# Prediction: thulium with half the crystal field

In this mean-field model of thulium metal, each ion stays in its ground multiplet, $J=6$, and feels an axial crystal field of rough, typical strength. Green (C) is the inverse spin susceptibility $1/\chi$ along the crystal axis, blue (A) that in the plane, and salmon (B) the result without a crystal field. On cooling, the spins order at the first crossing of a curve with the dashed exchange line.

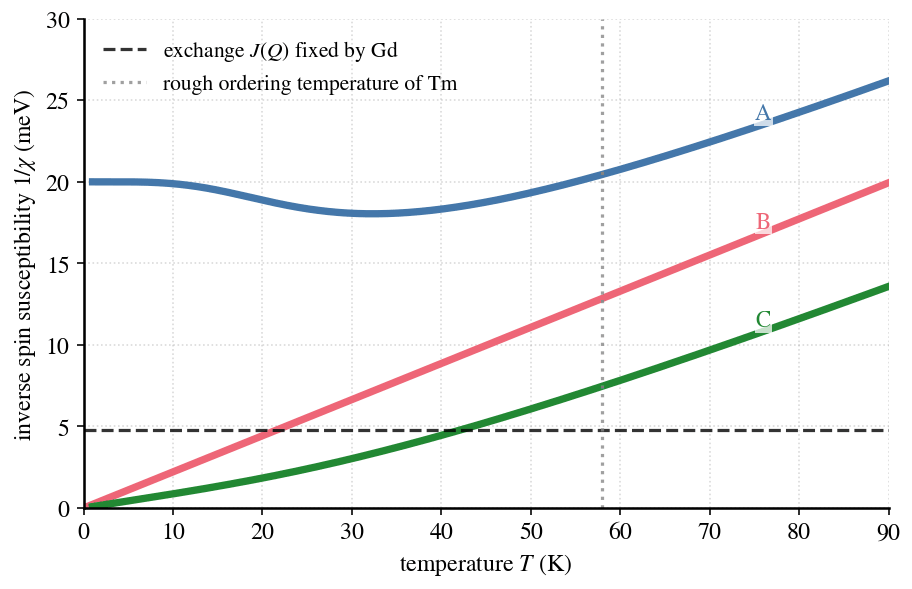

**What should change if the crystal field is halved, with the exchange kept fixed?**

The crystal field and $k_BT$ are the only energies in $\chi$. Multiplying the field by $s$ therefore rescales both axes:

$$\left(\frac{1}{\chi}\right)_{s}(T)=s\left(\frac{1}{\chi}\right)_{1}(T/s).$$

For $s=\tfrac12$, every point on blue and green moves halfway to the origin. Salmon, a straight line through the origin, maps onto itself. I predict that blue will start flat at half its present height and reach its minimum near 16 K.

The new ordering temperature can be read from the present green curve. The dashed line does not shrink, so find where green reaches twice its height, about 9.5 meV, and halve that temperature. The prediction is about 35 K. Compare this with the present green and salmon crossings: half the field keeps roughly two thirds of the rise in ordering temperature that the full field gives.

For a doubled field, reverse the recipe: read green at half the dashed height, then double the temperature. Stronger fields use ever lower parts of green, where it runs straight into the origin because only the states $M=\pm6$ are populated. Extended upward, that initial line passes through 0.87 meV at 10 K and meets the dashed line at

$$10\ \text{K}\times\frac{4.76}{0.87}\approx55\ \text{K}.$$

The ordering temperature should therefore saturate there, just short of the dotted line, though a gap this small is not decisive with such rough inputs.